# Why does splitting the 1s shell bind H⁻, and at what nuclear charge does this wavefunction stop binding?

**Question**

If I put both electrons of a two-electron atom into one orbital $e^{-\zeta r}$, I find $\zeta=Z-5/16$ and $E=-(Z-5/16)^2$ hartree. For H⁻ this lies above the energy of a hydrogen atom, so it shows no binding. I would like to try the split-shell 1s1s′ function

$$e^{-ar_1-br_2}+e^{-br_1-ar_2}$$

instead. How do I get its energy in closed form, and why should two equivalent electrons prefer $a\ne b$? If I treat $Z$ as a continuous parameter, how far can I lower it before this function stops binding?

**Answer**

The energy follows from one overlap and one Coulomb integral. One of the two variational parameters can then be eliminated analytically, which turns the threshold into the minimum of a function of one variable.

## 1. Premises

Take two nonrelativistic electrons and a fixed point nucleus. In atomic units (energies in hartree, lengths in bohr),

$$H=h(1)+h(2)+\frac1{r_{12}},\qquad h=-\frac12\nabla^2-\frac Zr .$$

The charge $Z$ is a real model parameter, with $Z>5/16$. The spin state is the singlet, so the spatial function is symmetric in the two electrons.

By the Hunziker–van Winter–Zhislin theorem, the continuum of this Coulomb Hamiltonian begins at the ground-state energy of the one-electron ion, $-Z^2/2$. By the variational principle, a trial function with

$$E<-\frac{Z^2}{2}\tag{1}$$

proves that a bound state exists. I say that a trial function *binds* when it satisfies (1). Failure of (1) is a statement about that trial function and does not exclude a bound state of $H$.

With normalised orbitals and $a\ge b>0$, the ansatz is

$$\Psi=\phi_a(1)\phi_b(2)+\phi_b(1)\phi_a(2),\qquad \phi_a(r)=\sqrt{\frac{a^3}{\pi}}\,e^{-ar}.$$

## 2. One-electron integrals

The radial integrals follow from $\int_0^\infty r^ne^{-\lambda r}dr=n!/\lambda^{n+1}$. Put $k=(a+b)/2$. The product of the two orbitals is proportional to the normalised density of a 1s orbital with exponent $k$:

$$\phi_a\phi_b=S\,\phi_k^2,\qquad S=\frac{(ab)^{3/2}}{k^3}=\frac{8(ab)^{3/2}}{(a+b)^3}.\tag{2}$$

Integrating over space shows that $S$ is the overlap $\langle\phi_a|\phi_b\rangle$.

The mean of $1/r$ in the density $\phi_k^2$ is $k$, so (2) gives $\langle\phi_a|1/r|\phi_b\rangle=Sk$. Since $\nabla\phi_a=-a\phi_a\hat{\mathbf r}$, integration by parts gives the kinetic element $\frac12\int\nabla\phi_a\cdot\nabla\phi_b\,d^3r=abS/2$. Therefore

$$h_{ab}=\frac S2\,[ab-Z(a+b)],\qquad h_{aa}=\frac{a^2}2-Za,\qquad h_{bb}=\frac{b^2}2-Zb .$$

## 3. Two-electron integrals

The densities are spherical, and the angular average of $1/r_{12}$ is $1/\max(r_1,r_2)$. The potential of the density $\phi_b^2$ is thus

$$V_b(r)=\frac{4b^3}{r}\int_0^r s^2e^{-2bs}ds+4b^3\int_r^\infty s\,e^{-2bs}ds=\frac1r-\left(b+\frac1r\right)e^{-2br}.$$

Averaging it over $\phi_a^2$ gives the Coulomb integral

$$J(a,b)=a-\frac{a^3}{(a+b)^2}-\frac{a^3b}{(a+b)^3}=\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}.$$

In particular $J(k,k)=5k/8$. The exchange integral $K$ is the Coulomb interaction of the density $\phi_a\phi_b$ with itself, so by (2)

$$K=S^2J(k,k)=\frac5{16}(a+b)S^2 .$$

## 4. The energy

Because $H$ is symmetric in the electrons, the four terms of $\langle\Psi|H|\Psi\rangle$ are equal in pairs:

$$\langle\Psi|H|\Psi\rangle=2(h_{aa}+h_{bb}+J)+2(2Sh_{ab}+K),\qquad\langle\Psi|\Psi\rangle=2(1+S^2).$$

The terms containing $Z$ add up to $-2Z(a+b)(1+S^2)$, so the norm cancels from them. The quotient is

$$\boxed{E=-Z(a+b)+\frac{1}{1+S^2}\left[\frac{a^2+b^2}{2}+abS^2+\frac{ab\,(a^2+3ab+b^2)}{(a+b)^3}+\frac5{16}(a+b)S^2\right]}\tag{3}$$

## 5. Separating size from shape

Write

$$a=k(1+x),\qquad b=k(1-x),\qquad u=1-x^2=\frac{4ab}{(a+b)^2}.$$

Here $k$ sets the size, and $0<u\le1$ sets the shape: $u=1$ is the closed shell, and $u\to0$ at fixed $k$ removes one electron. The ingredients of (3) become

$$S^2=u^3,\quad \frac{a^2+b^2}2=k^2(2-u),\quad ab=k^2u,\quad J=\frac{ku(4+u)}8,\quad K=\frac{5ku^3}{8}.$$

With the abbreviations

$$D=1+u^3,\qquad p=4+u+5u^2,\qquad q=1+2u^2-u^3,$$

all positive on $0\le u\le 1$, the energy reads

$$E=k^2t-k(2Z-w),\qquad t=\frac{2-u+u^4}{D}=2-\frac{uq}{D},\qquad w=\frac{up}{8D}.\tag{4}$$

The kinetic energy is $k^2t$, the nuclear attraction $-2Zk$ and the electron repulsion $kw$. Subtracting the closed-shell values gives

$$t-1=\frac{(1-u)(1-u^3)}{D},\qquad \frac58-w=\frac{(1-u)(5+u)}{8D}.\tag{5}$$

Equations (4) and (5) show that $1\le t<2$ and $0<w\le5/8$. Since $Z>5/16$, we have $2Z-w>0$, and the parabola (4) has its minimum at a positive $k$:

$$k=\frac{2Z-w}{2t},\qquad E(u)=-\frac{(2Z-w)^2}{4t}.\tag{6}$$

At $u=1$ this is your result, $a=b=Z-5/16$ and $E=-(Z-5/16)^2$. As $u\to0$ it gives $a\to Z$, $b\to0$ and $E\to-Z^2/2$, the continuum edge.

## 6. Why the shell splits

Hold $k$ fixed and put $u=1-x^2$ in (5). The kinetic energy rises at order $x^4$, the attraction does not change, and the repulsion falls at order $x^2$:

$$E=k^2-k\left(2Z-\frac58\right)-\frac38\,kx^2+O(x^4).$$

A small splitting therefore lowers the closed-shell energy for every $Z>5/16$.

The electrons remain equivalent, because $\Psi$ is symmetric. For $a\ne b$, introduce the orthonormal orbitals $\phi_\pm=(\phi_a\pm\phi_b)/\sqrt{2(1\pm S)}$. Multiplying out confirms that

$$\Psi=(1+S)\,\phi_+(1)\phi_+(2)-(1-S)\,\phi_-(1)\phi_-(2).$$

The valence-bond pair is thus a combination of two doubly occupied configurations. It has seniority zero in this basis, seniority being the number of singly occupied orbitals. The second configuration has the weight

$$W_-=\frac{(1-S)^2}{2(1+S^2)}.$$

The correlation it describes is radial, since $\Psi$ does not depend on the angle between the electrons.

## 7. The binding threshold

Insert (6) into (1). Both $2Z-w$ and $Z$ are positive, so taking the square root gives $2Z-w>Z\sqrt{2t}$. Because $t<2$, we may divide by $2-\sqrt{2t}$, and the shape $u$ binds if and only if

$$Z>Z_*(u)=\frac{w}{2-\sqrt{2t}}=\frac{p\,\bigl(2+\sqrt{2t}\bigr)}{16\,q}.\tag{7}$$

The last form follows by multiplying numerator and denominator by $2+\sqrt{2t}$ and using $2-t=uq/D$.

Three values can be found by hand. At $u=1/2$ we have $p=23/4$, $q=11/8$ and $\sqrt{2t}=5/3$, and together with the end points this gives

$$Z_*(0)=1,\qquad Z_*(\tfrac12)=\frac{23}{24},\qquad Z_*(1)=\frac{5(2+\sqrt2)}{16}>1 .$$

The last value shows that the closed shell fails at $Z=1$. The middle value is below 1, which **proves that H⁻ is bound**. It also lies below both end values, so the continuous function $Z_*$ takes its minimum at an interior point $u_c$. The ansatz binds if and only if

$$\boxed{Z>Z_c=\min_{0<u<1}Z_*(u)}$$

To check that a numerically located minimum is the global one, put (6) over a common denominator:

$$E(u)+\frac{Z^2}{2}=-\frac{u\,P(u)}{256\,tD^2},\qquad P(u)=128Z^2qD-32ZpD+up^2 .\tag{8}$$

If $u_c$ is a stationary point of $Z_*$ and $Z=Z_*(u_c)$, the left side vanishes there with zero slope. The sixth-degree polynomial then factors as $P=-(u-u_c)^2Q(u)$, with $Q$ a quartic. If all coefficients of $Q$ are positive, then $P\le0$ on the whole interval. No shape binds at that charge, and the minimum is global.

## 8. Numerical illustration: fractional Z near 1

Solving $dZ_*/du=0$ gives $u_c$ = 0.6000 and

**$Z_c$ = 0.95376**,

compared with the closed-shell threshold $Z_*(1)$ = 1.0669. The coefficients of $Q$, from the constant term upward, are 15.7, 92.6, 19.9, 34.4 and 116. All are positive, so this is the global minimum.

Which shapes bind at a given nuclear charge? The figure shows the threshold $Z_*(u)$ of (7), for which the size $k$ is optimised at each $u$; a shape binds when $Z$ lies above the curve. The curve starts at 1, rises slightly, dips to $Z_c$ = 0.95376 at $u_c$ = 0.6000 and climbs to 1.0669 at the closed shell $u=1$, so H⁻ is bound by a range of split shells that shrinks to the single shape $u_c$ as $Z$ is lowered to $Z_c$.

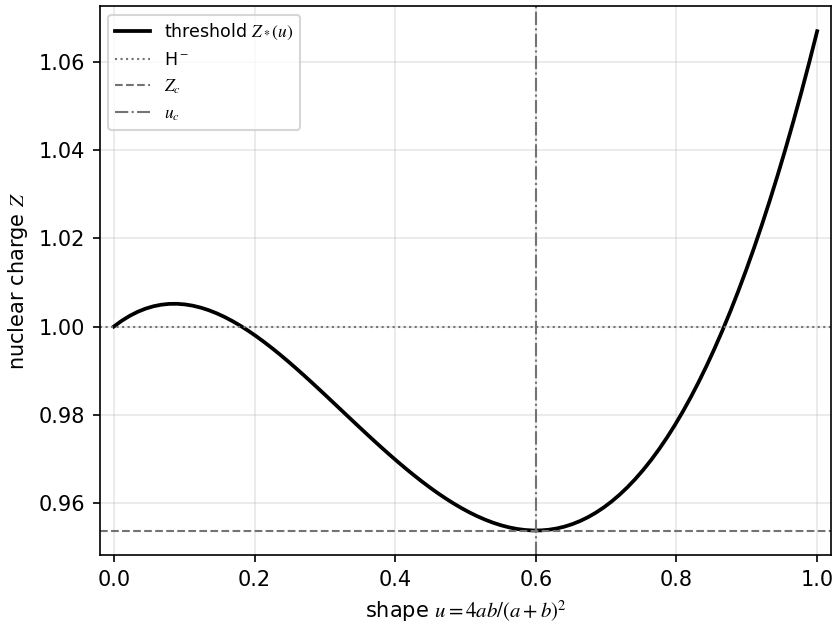

For the table, $E(u)$ in (6) is minimised at each charge, and the exponents are recovered from $a,b=k(1\pm\sqrt{1-u})$. The binding energy is $B=-Z^2/2-E$, and the first row is the threshold.

| $Z$ | $a$ | $b$ | $E$, split shell | $E$, closed shell | $-Z^2/2$ | $B$ |
|---|---|---|---|---|---|---|
| 0.9538 | 0.982 | 0.221 | -0.4548 | -0.4112 | -0.4548 | 0 |
| 0.96 | 0.990 | 0.231 | -0.4624 | -0.4193 | -0.4608 | 0.0016 |
| 0.98 | 1.015 | 0.259 | -0.4873 | -0.4456 | -0.4802 | 0.0071 |
| 1.00 | 1.039 | 0.283 | -0.5133 | -0.4727 | -0.5000 | 0.0133 |
| 1.05 | 1.099 | 0.338 | -0.5823 | -0.5439 | -0.5513 | 0.0311 |
| 1.10 | 1.158 | 0.388 | -0.6569 | -0.6202 | -0.6050 | 0.0519 |

At $Z=1$ the overlap is $S$ = 0.552 and the second configuration has the weight $W_-$ = 0.077. The binding energy is 0.362 eV, which by the variational principle is a lower bound on that of H⁻ with this Hamiltonian.

At the optimum, (3) is stationary in $a$ and $b$, so its total derivative with respect to $Z$ equals the partial derivative $-(a+b)$. Hence $dB/dZ=a+b-Z$, which tends to 0.249 hartree per unit charge as $Z$ approaches $Z_c$ from above. The binding energy vanishes linearly, while the mean radius $3/(2b)$ of the outer orbital stays finite and reaches 6.79 bohr.

For $5/16<Z<Z_c$, every shape has $E(u)>-Z^2/2$, and the infimum is approached as $u\to0$. The best outer exponent of the ansatz therefore jumps from 0.221 to zero at $Z_c$. The Hamiltonian has a bound state for every $Z>Z_c$, so 0.95376 is an upper bound on its critical charge.